Front threshold coupling to the back gate in a fully depleted film

Conventions and premises. A long n-channel transistor has a p-type semiconductor film of thickness tsi between a front gate oxide of thickness tox and a buried oxide of thickness tbox. The coordinate x runs from the front surface of the film (x = 0) to its back surface (x = tsi). Source and drain are grounded, and all quantities vary along x alone. The film has permittivity εs and uniform acceptor density N; both oxides have permittivity εox. The capacitances per unit area are

Csi = εs/tsi, Cox = εox/tox, Cbox = εox/tbox.

The potential ψ is measured from that of neutral film material with the same doping, and the field is E = −dψ/dx. The surface potentials are ψsf = ψ(0) and ψsb = ψ(tsi). The front gate voltage is VGf and the back gate voltage VGb. Both gates are equipotentials, and their flat-band voltages VFBf and VFBb contain the work function differences and the fixed oxide charge.

Front threshold is the state in which ψsf reaches a value ψth that does not depend on VGb. Up to this point the mobile charge in the film is neglected, so the film charge density is −qN. Interface traps are left out until Problem 6.

Problem 1. The potential in the depleted film

Find ψ(x) for given surface potentials, and find the field at each surface.

Solution. Poisson's equation in the depleted film is

d²ψ/dx² = qN/εs.

The general solution is a parabola with two free constants, which the surface potentials fix:

ψ(x) = ψsf + (ψsb − ψsf) x/tsi − (qN/2εs) x (tsi − x).   (1)

The last term vanishes at both surfaces and has second derivative qN/εs; the other terms are linear and take the required surface values. Differentiation gives

E(x) = (ψsf − ψsb)/tsi + (qN/2εs)(tsi − 2x).

Let Qd = qN tsi be the magnitude of the film charge per unit area. Multiplying the field by εs gives, at the two surfaces,

εs E(0) = Csi (ψsf − ψsb) + Qd/2,   (2)
εs E(tsi) = Csi (ψsf − ψsb) − Qd/2.   (3)

Their difference is Qd, as Gauss's law requires for a film that carries the charge −Qd. The doping enters both surface fields as an additive constant. The difference of surface potentials enters through Csi, just as in a plate capacitor filled with undoped film material.

Problem 2. The two gate equations

Relate each gate voltage to the surface potentials.

Solution. Without the fixed charge and the work function difference, the voltage across the front oxide would be VGf − ψsf. With both included in the flat-band voltage, Gauss's law at the front surface reads

Cox (VGf − VFBf − ψsf) = εs E(0).

At the back surface, the field that points from the back gate into the film is −E(tsi), because x increases toward the back gate. Therefore

Cbox (VGb − VFBb − ψsb) = −εs E(tsi).

Inserting (2) and (3) gives

VGf = VFBf + ψsf + (Csi/Cox)(ψsf − ψsb) + Qd/(2Cox),   (4)
VGb = VFBb + ψsb − (Csi/Cbox)(ψsf − ψsb) + Qd/(2Cbox).   (5)

The film charge is shared equally between the two equations because the doping is uniform. The potential difference across the film enters them with opposite signs: the flux that leaves the film at one surface enters it at the other.

Problem 3. Threshold voltage and its slope

Find the front threshold voltage VTf as a function of VGb while the back surface is depleted. Show that its slope does not depend on N.

Solution. At threshold ψsf = ψth. Equation (5) is then linear in the one remaining unknown, ψsb:

(Csi + Cbox) ψsb = Cbox (VGb − VFBb) + Csi ψth − Qd/2.   (6)

Hence the back surface potential follows the back gate with the divider ratio

dψsb/dVGb = Cbox/(Csi + Cbox).

In (4), with ψsf fixed at ψth, the back gate acts through ψsb alone, and dVTf/dψsb = −Csi/Cox. The chain rule gives

dVTf/dVGb = −Csi Cbox / [Cox (Csi + Cbox)].   (7)

Define the positive coupling factor r = Csi Cbox/[Cox (Csi + Cbox)], so that the slope is −r. Substituting ψsb from (6) into (4) yields the complete threshold voltage

VTf = VFBf + ψth + r (ψth + VFBb − VGb) + [Qd/(2Cox)] [1 + Csi/(Csi + Cbox)].   (8)

The doping appears in Qd, and it may also enter ψth and the flat-band voltages. For a given film all of these are constants while VGb is varied. They set the height of the line VTf(VGb), whereas r contains three capacitances and no doping. Two films with equal layers and different uniform doping therefore have parallel threshold lines.

The minus sign has a direct meaning. A more positive back gate raises ψsb, which lowers the flux that the front gate must supply to hold ψsf at ψth.

Problem 4. The same slope from a change of flux

Derive (7) without solving for the potential, and express r through the layer thicknesses.

Solution. Change VGb by dVGb and readjust the front gate so that the film stays at threshold. The front surface potential is then unchanged, and so is the film charge. By Gauss's law the electric displacement changes by the same amount dD in the front oxide, in the film and in the buried oxide. Here D is counted positive from the front gate toward the back gate.

Across the front oxide the change of voltage is dVTf, so

dD = Cox dVTf.

Between the front surface, whose potential is fixed, and the back gate, the change of voltage is −dVGb. It falls across the film and the buried oxide in series:

−dVGb = dD (1/Csi + 1/Cbox).

Eliminating dD gives

dVTf/dVGb = −(1/Cox) / (1/Csi + 1/Cbox),

which is (7). The coupling factor is thus the series capacitance of film and buried oxide divided by the front oxide capacitance. With the definitions of the capacitances,

r = tox / [tbox + (εox/εs) tsi].   (9)

The denominator is the oxide-equivalent distance from the front surface to the back gate. A thicker front oxide strengthens the coupling in proportion to tox; a thicker film or buried oxide weakens it.

Problem 5. The range of back gate voltage

Count the back surface as depleted while 0 < ψsb < ψth. Find the corresponding interval of VGb at front threshold, the change of VTf across it, and a condition on the doping that keeps ψ positive inside the film.

Solution. Setting ψsf = ψth in (5) and inserting the two limits of ψsb gives

lower end, ψsb = 0:   VGb = VFBb − (Csi/Cbox) ψth + Qd/(2Cbox),   (10)
upper end, ψsb = ψth:   VGb = VFBb + ψth + Qd/(2Cbox).   (11)

The width of the interval is ψth (1 + Csi/Cbox). The doping charge shifts both ends equally. Equation (4) gives the threshold voltages at the ends:

lower end:   VTf = VFBf + ψth (1 + Csi/Cox) + Qd/(2Cox),
upper end:   VTf = VFBf + ψth + Qd/(2Cox).

Across the interval the threshold therefore falls by ψth Csi/Cox. This equals r times the width, as a straight line demands.

For the interior of the film write u = x/tsi. Since (1) increases with ψsb, its smallest values in the interval are approached at the lower end, where

ψ = (1 − u) [ψth − u Qd/(2Csi)].

This is positive for 0 ≤ u < 1 if

Qd/(2Csi) ≤ ψth.   (12)

The potential is also a convex function of x, so it nowhere exceeds the larger surface potential, which is ψth. Under condition (12) the whole film thus stays between the two limits that were set for its back surface.

The restriction to a depleted back surface is essential to (7). If a sheet of mobile charge at the back surface held ψsb constant, (4) would still describe the front side, but its right-hand side would no longer change with VGb. The slope would then be zero.

Problem 6. What negligible interface traps means

Let traps at the back interface add the charge −Cit ψsb per unit area, with constant Cit; their charge at ψsb = 0 is included in VFBb. Find the slope. Then decide whether traps at the front interface change it, if their charge is a function of ψsf.

Solution. The trap charge joins the balance at the back surface:

Cbox (VGb − VFBb − ψsb) − Cit ψsb = −εs E(tsi).

With (3) and ψsf = ψth this becomes

(Csi + Cbox + Cit) ψsb = Cbox (VGb − VFBb) + Csi ψth − Qd/2.

The front equation (4) is unchanged, so

dVTf/dVGb = −Csi Cbox / [Cox (Csi + Cbox + Cit)].   (13)

Back interface traps reduce the magnitude of the slope by the factor 1/[1 + Cit/(Csi + Cbox)]. They are negligible for the slope when Cit ≪ Csi + Cbox. If the magnitude may fall by at most a fraction δ, the condition is

Cit ≤ (Csi + Cbox) δ/(1 − δ).   (14)

At threshold ψsf has the fixed value ψth, so the charge of the front traps is fixed as well. It shifts VTf by a constant and leaves the slope unchanged.

Problem 7. An input-output transistor on a thin buried oxide

A film of 12 nm carries an input-output gate oxide of 3.5 nm and lies on a buried oxide of 20 nm. Treat the stack as a model with assumed relative permittivities of 12 for the film and 4 for both oxides. Compare two films:

Film A: assumed doping 10¹⁷ cm⁻³ and assumed ψth = 0.8 V.
Film B: assumed doping 5 × 10¹⁷ cm⁻³ and assumed ψth = 0.9 V.

For both, the assumed flat-band voltages are VFBf = −0.5 V and VFBb = 0 V.

(a) Find the slope.
(b) Find the range of VGb in which it applies.
(c) Find VTf at VGb = −2 V and at VGb = 0 V.
(d) Find the change of VGb that raises VTf by 0.1 V.
(e) Find the back trap density that reduces the magnitude of the slope by 1 percent.

Solution. (a) The capacitances per unit area are

Csi = 8.85 mF/m²,
Cox = 10.1 mF/m²,
Cbox = 1.77 mF/m².

Equation (7) gives

dVTf/dVGb = −0.146,

so the front threshold falls by 146 mV for each volt by which the back gate is raised. Equation (9) gives the same value from the thicknesses: the oxide-equivalent distance from the front surface to the back gate is 24 nm, and r is the ratio of tox to this distance.

(b) For condition (12), Qd/(2Csi) is 0.0109 V in film A and 0.0543 V in film B. Both values lie below the respective ψth. Equations (10) and (11) then give the ranges

film A: from −3.95 V to 0.854 V,
film B: from −4.23 V to 1.17 V.

Both back gate voltages of part (c) lie inside both ranges.

(c) Equation (8) gives

Film | VTf at VGb = −2 V | VTf at VGb = 0 V | Difference
A | 0.726 V | 0.434 V | −0.292 V
B | 0.910 V | 0.618 V | −0.292 V

The threshold voltages of the two films differ, but their changes agree. Dividing either change by the step of VGb returns the slope of part (a).

The plot below shows VTf against VGb for both films, with tsi = 12 nm, tox = 3.5 nm and tbox = 20 nm held fixed, over back gate voltages at which both back surfaces are depleted. The two lines are parallel, and that of film B lies higher by 0.184 V throughout.

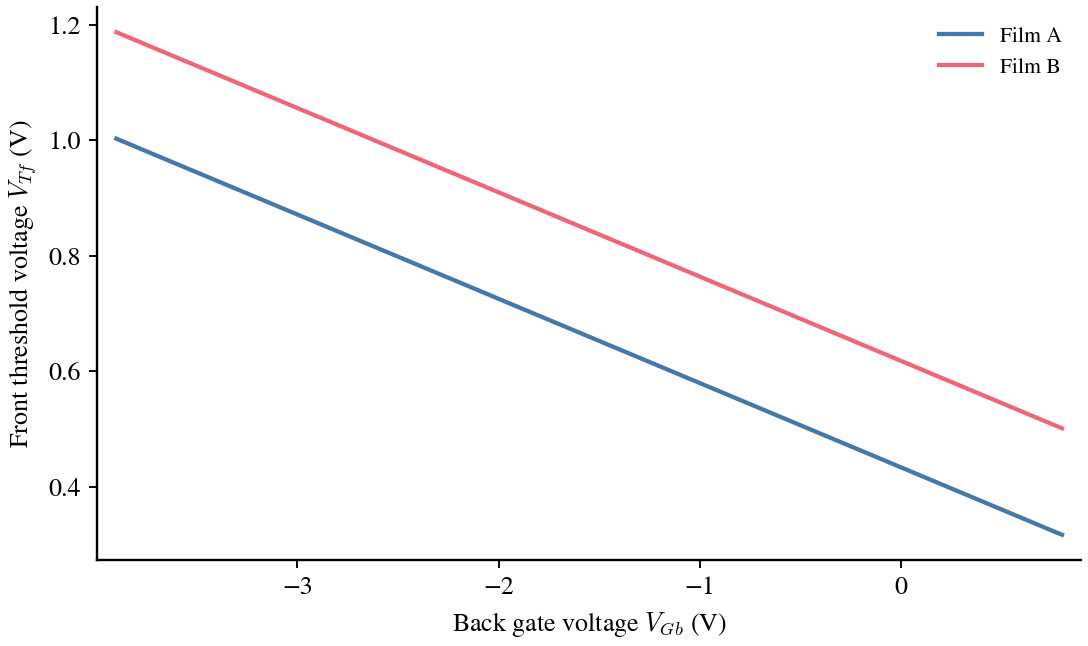

(d) The required change is

ΔVGb = ΔVTf/(dVTf/dVGb) = −0.686 V.

Starting from VGb = 0 V, this step stays inside the ranges of part (b), so the constant slope applies over the whole step in both films.

(e) With δ equal to 1 percent, the limit in (14) is Cit = 0.107 mF/m². For a trap density Dit per unit area and energy, Cit = q²Dit, which gives

Dit = 6.70 × 10¹⁰ cm⁻² eV⁻¹.

In this model stack, a back trap density below this value changes the slope by less than 1 percent. Under the stated premises of a depleted back surface and negligible traps, the slope is −0.146 for both dopings.